**Exercise.** A gas molecule reacts by crossing the barrier of a bent valley in a two-dimensional model potential at 500 K. In classical transition-state theory, any straight line separating reactants from products gives an upper bound on the true classical reaction probability. Three tilts are available; $\theta$ is the angle between the line's normal and the $x$ axis.

(a) Your program fixes the point $x$ where the line crosses the valley floor. Which tilt should you choose for each $x$ in the plotted range?

(b) The vertical line through the saddle gives a bound of $9.47\times10^{-4}$ per collision. Without running trajectories, find the least fraction of its forward flux that must be excess over the true reactive flux.

(c) Explain your choice at the right-hand edge.

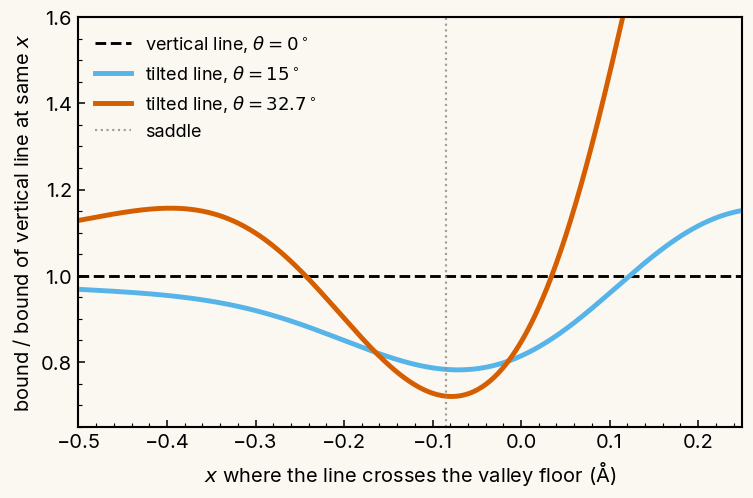

**Solution.** (a) At fixed $x$ all three bounds share one divisor, so the lowest curve is the tightest bound. The choice changes where the lowest curve changes:

- left of about $-0.16$ Å: 15°
- from there to about $-0.01$ Å: 32.7°
- from there to about $0.12$ Å: 15° again
- further right: vertical

(b) The true probability lies below every bound, including the lowest one on the dotted line. Multiply the orange reading there by the vertical bound: $R\le0.72\times9.47\times10^{-4}=6.8\times10^{-4}$. At least $1-0.72=28\%$ of the vertical line's forward flux is therefore excess.

(c) Let $V_0(x)$ be the energy along the valley floor, $K$ the force constant along a vertical line, $k$ that along the tilted line, and $\beta=1/k_BT$. Expanding the potential to second order about the crossing point and integrating the Boltzmann factor gives

$$\text{ratio}\simeq\sqrt{\frac{K}{k}}\;\exp\!\left[\frac{\beta\,(V_0'\sin\theta)^2}{2k}\right].$$

At the saddle $V_0'=0$, and only the square root remains. Tilting stiffens the line ($k>K$), which lowers the bound. At the right-hand edge the floor falls steeply towards products, and a tilted line reaches down that slope to energies below its crossing point. The exponential then outweighs the stiffening, more strongly at the larger tilt. A vertical line has $\sin\theta=0$ and pays no such penalty.